Student: I have an undoped stack. From the top it consists of a metal gate, an AlGaN barrier of thickness d₁, a GaN channel of thickness t = 60 nm, a second AlGaN barrier with d₂ = 10 nm and aluminium fraction x = 0.2, and thick GaN. An electron gas lies under each barrier, with sheet density n₁ above and n₂ below. How do they respond if I change t, d₂, x, d₁ or the gate voltage? I expect a stronger lower barrier to add electrons.

Lecturer: Premises first. Let q be the elementary charge, z the depth and F the field along z. The polarity is such that each barrier carries, relative to GaN, a bound sheet charge +σ on its lower face and −σ on its upper face, with σ₁ for the top barrier and σ₂ for the lower one. We count −σ₁ with the gate charge. All layers have one permittivity ε, and the deep GaN is field-free. The temperature is zero, and there are no traps, no holes and no carriers in the barriers. Both gases are sheets of zero thickness. They share one Fermi level, our zero of energy, and each holds the GaN conduction-band edge at that level.

By Gauss's law, crossing a sheet downward raises εF by the sheet's charge. Working up from the deep GaN gives

lower barrier: εF₂ = qn₂ − σ₂,
upper channel: εFₜ = qn₂,
top barrier: εF₁ = q(n₁ + n₂) − σ₁.

Within a layer the conduction-band edge has slope qF. From the upper gas to the lower one it starts and ends at zero, and the band offsets on entering and leaving the lower barrier cancel. Hence Fₜt + F₂d₂ = 0, or

n₂ = σ₂d₂/[q(d₂ + t)].  (1)

Let qV₀ be the gate's Schottky barrier height minus the conduction-band offset of the top barrier, and V the gate voltage relative to the gases. Following the band edge from the gate to the upper gas gives V₀ − V + F₁d₁ = 0, so the total density is

N = n₁ + n₂ = σ₁/q − ε(V₀ − V)/(qd₁).  (2)

Student: Equation (2) contains nothing about the lower barrier. Where did its positive charge go?

Lecturer: It comes paired with an equal negative charge. The field in the top barrier is fixed by the potentials at its two ends, and that field fixes the net charge beneath it. Remove the lower barrier and its gas, and the same steps give (2) for the single gas that remains. Every electron in the lower gas is therefore taken from the upper one.

Student: Then double t. Surely that decouples the channels and lets the lower gas approach σ₂/q.

Lecturer: It does the opposite. The sheet −σ₂ sits between two conductors at equal potential, one at distance t and one at distance d₂. They act as parallel capacitors, so it induces positive charge on them in the ratio 1/t to 1/d₂. The upper gas takes the fraction d₂/(d₂ + t) and loses that many electrons. The rest falls on the lower gas, where it cancels most of the electrons that +σ₂ would bind. Move the upper gas away and the cancellation becomes more complete. Since t = 6d₂, the fraction drops from 1/7 to 1/13. So n₂ falls to 7/13 of its value, and n₁ gains the difference.

Student: Doubling d₂ should at least double n₂.

Lecturer: The sign is right, but d₂ also stands in the denominator. The fraction rises from 1/7 to 1/4, a factor of 7/4, and n₁ falls. If you halve both thicknesses, neither density changes.

Student: And if I raise x to 0.3? The band offset grows too, and a deeper well should hold extra electrons.

Lecturer: The offset enters once upward and once downward, so it has dropped out of (1). What remains is σ₂, which we assume proportional to x. Then n₂ grows by a factor of 3/2, again at the expense of n₁.

Student: That leaves the top barrier and the gate. They change N, so both gases should respond.

Lecturer: Neither d₁ nor V appears in (1). The upper gas holds its plane at a fixed potential and screens everything below it, so n₁ takes the whole change. For V₀ > V the last term of (2) is a deficit, and thickening the top barrier by half removes a third of it. A gate step ΔV gives Δn₁ = εΔV/(qd₁), so a negative step depletes the upper gas.

Student: I want to see numbers.

Lecturer: Take a model with assumed parameters: ε = 9 ε₀, σ/q equal to the aluminium fraction times 5 × 10¹³ cm⁻², a top barrier with aluminium fraction 0.3 and d₁ = 20 nm, and V₀ = 1 V. All the values that follow belong to this model. We start at V = 0 and make one change at a time. Equations (1) and (2) give, in units of 10¹² cm⁻²:

Starting stack: n₂ = 1.43, n₁ = 11.08, N = 12.51.
t = 120 nm: n₂ = 0.77, n₁ = 11.74, N unchanged.
d₂ = 20 nm: n₂ = 2.50, n₁ = 10.01, N unchanged.
x = 0.3: n₂ = 2.14, n₁ = 10.37, N unchanged.
d₁ = 30 nm: n₂ unchanged, n₁ = 11.91, N = 13.34.
V = −2 V: n₂ unchanged, n₁ = 6.11, N = 7.54.

The transfers weigh more on the smaller gas. Doubling t lowers n₂ by 46.2 % and raises n₁ by 5.9 %. Doubling d₂ raises n₂ by 75.0 % and lowers n₁ by 9.7 %.

Student: Then I can keep thickening the lower barrier until the gases are equal.

Lecturer: Check the premise of no holes. Across the upper channel the bands rise by

U = qFₜt = qσ₂d₂t/[ε(d₂ + t)].  (3)

Take the barrier's valence-band edge to lie below that of GaN. The highest valence-band edge between the gases is then in the GaN just above the lower barrier, at U − E_g, where E_g is the GaN gap. It stays below the Fermi level if U < E_g, that is, if

1/d₂ + 1/t > 1/L, with L = εE_g/(qσ₂).

With an assumed gap of 3.4 eV, the starting stack has L = 16.9 nm and U = 1.72 eV. Doubling t gives U = 1.86 eV, halving both thicknesses gives 0.862 eV, doubling d₂ gives 3.02 eV, and raising x gives 2.59 eV, so all our cases pass. Because the starting d₂ is less than L, no value of t violates the condition. But at the starting t, the valence band reaches the Fermi level when d₂ = Lt/(t − L) = 23.5 nm. There n₂ is 22.5 % of N, still short of half.

Compare n₁ with n₂ as d₂ grows, plotted from (1) and (2) at t = 60 nm, x = 0.2, d₁ = 20 nm and V = 0. The lower gas gains exactly what the upper one loses, so N stays flat, but both curves are still far from N/2 when holes set in at d₂ = 23.5 nm. To the right of that line the premise of no holes fails, and the curves only continue the formulas.

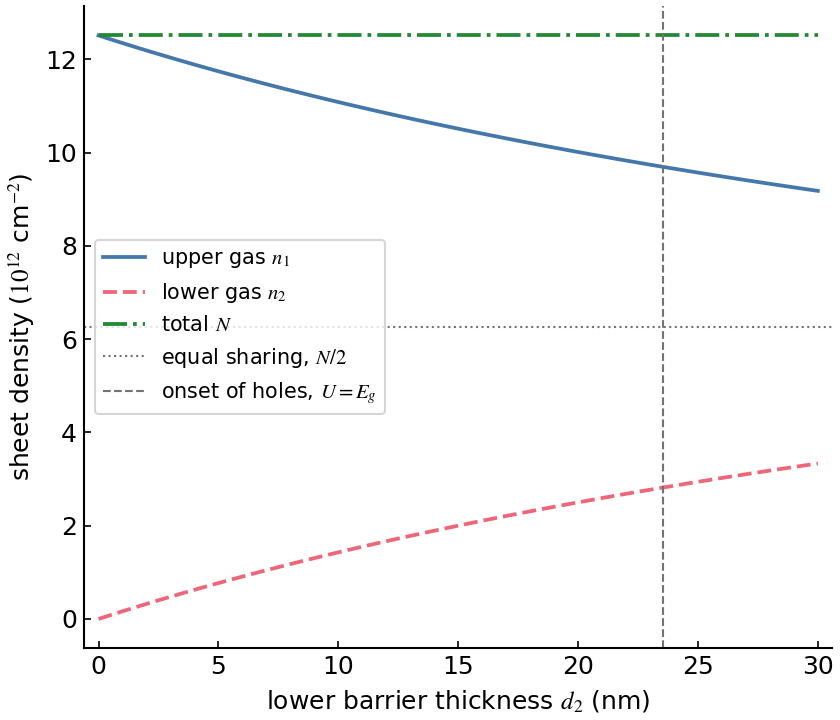

The other condition is that the upper gas exists. Setting N = n₂ in (2) shows that it empties at V = V₀ − (σ₁ − qn₂)d₁/ε, which is −4.46 V for the starting stack. Our gate step stays above that voltage.

Student: I still distrust the perfect screening. A gas cannot gain electrons unless its Fermi level rises above the band edge.

Lecturer: Then change that premise too. Give each gas one subband that starts at the band edge, with density of states g = m/(πħ²), spin included, where m is the effective mass. The band edge at a gas of density n now lies n/g below the Fermi level, so the condition between the gases becomes q(Fₜt + F₂d₂) = (n₁ − n₂)/g. Define the length λ = ε/(q²g) and substitute n₁ = N − n₂:

n₂(d₂ + t + 2λ) = σ₂d₂/q + λN.  (4)

Whatever value N now takes, the gate acts on n₂ through it, and

Δn₂/ΔN = λ/(d₂ + t + 2λ).

For an assumed m of 0.2 electron masses, λ = 0.595 nm. The lower gas does respond, with the same sign as the upper one, but it takes 0.836 % of the change in N. As λ tends to zero this share vanishes, and (4) returns to (1).